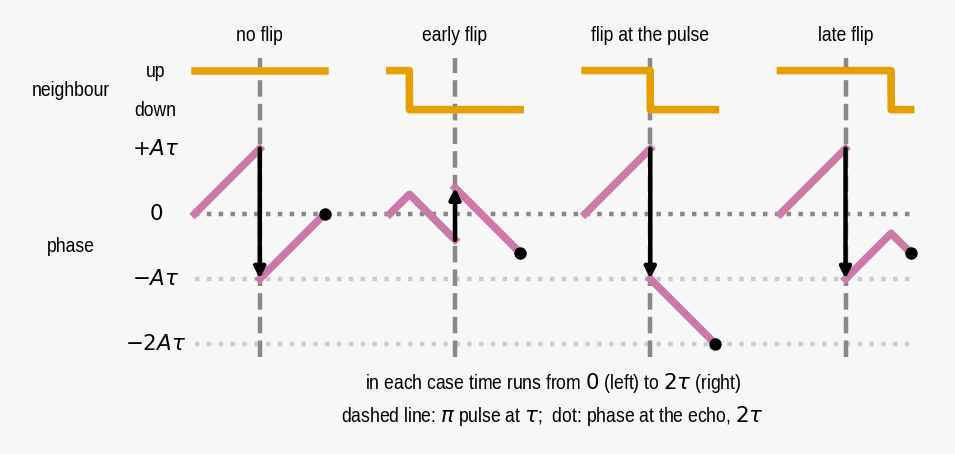

**Task.** A neighbour shifts a probe spin's frequency by $+A$ when up and $-A$ when down, with $A = 1.0\times10^5$ rad/s. During a Hahn echo with $\tau = 10$ µs you must flip this neighbour once, from up to down, by a short pulse that the probe doesn't feel. The probe's $\pi$ pulse leaves the neighbour alone. Two slots are free: 3 µs and 15 µs. The echo phase must stay within ±0.8 rad. Which slot do you take?

**Choice: 3 µs.** Many would expect the later flip to do less harm, since it leaves the neighbour unchanged for three quarters of the sequence. But the echo cancels any constant shift, whichever its sign. What counts is how far the flip lies from the nearer end of the sequence.

The "early flip" case is drawn for this slot. Here $A\tau = 1$ rad, so the height of its black dot gives the phase directly in radians.

For 15 µs, move the kink in the "late flip" case back to halfway between the dashed line and the end. The phase then climbs from $-1$ to $-0.5$ rad and falls back to $-1$ rad: outside the limit.

**Margin.** The early dot clears the limit by about 0.2 rad. Each microsecond of delay costs $2A \times 1\ \text{µs} = 0.2$ rad, so the flip may slip by about 1 µs.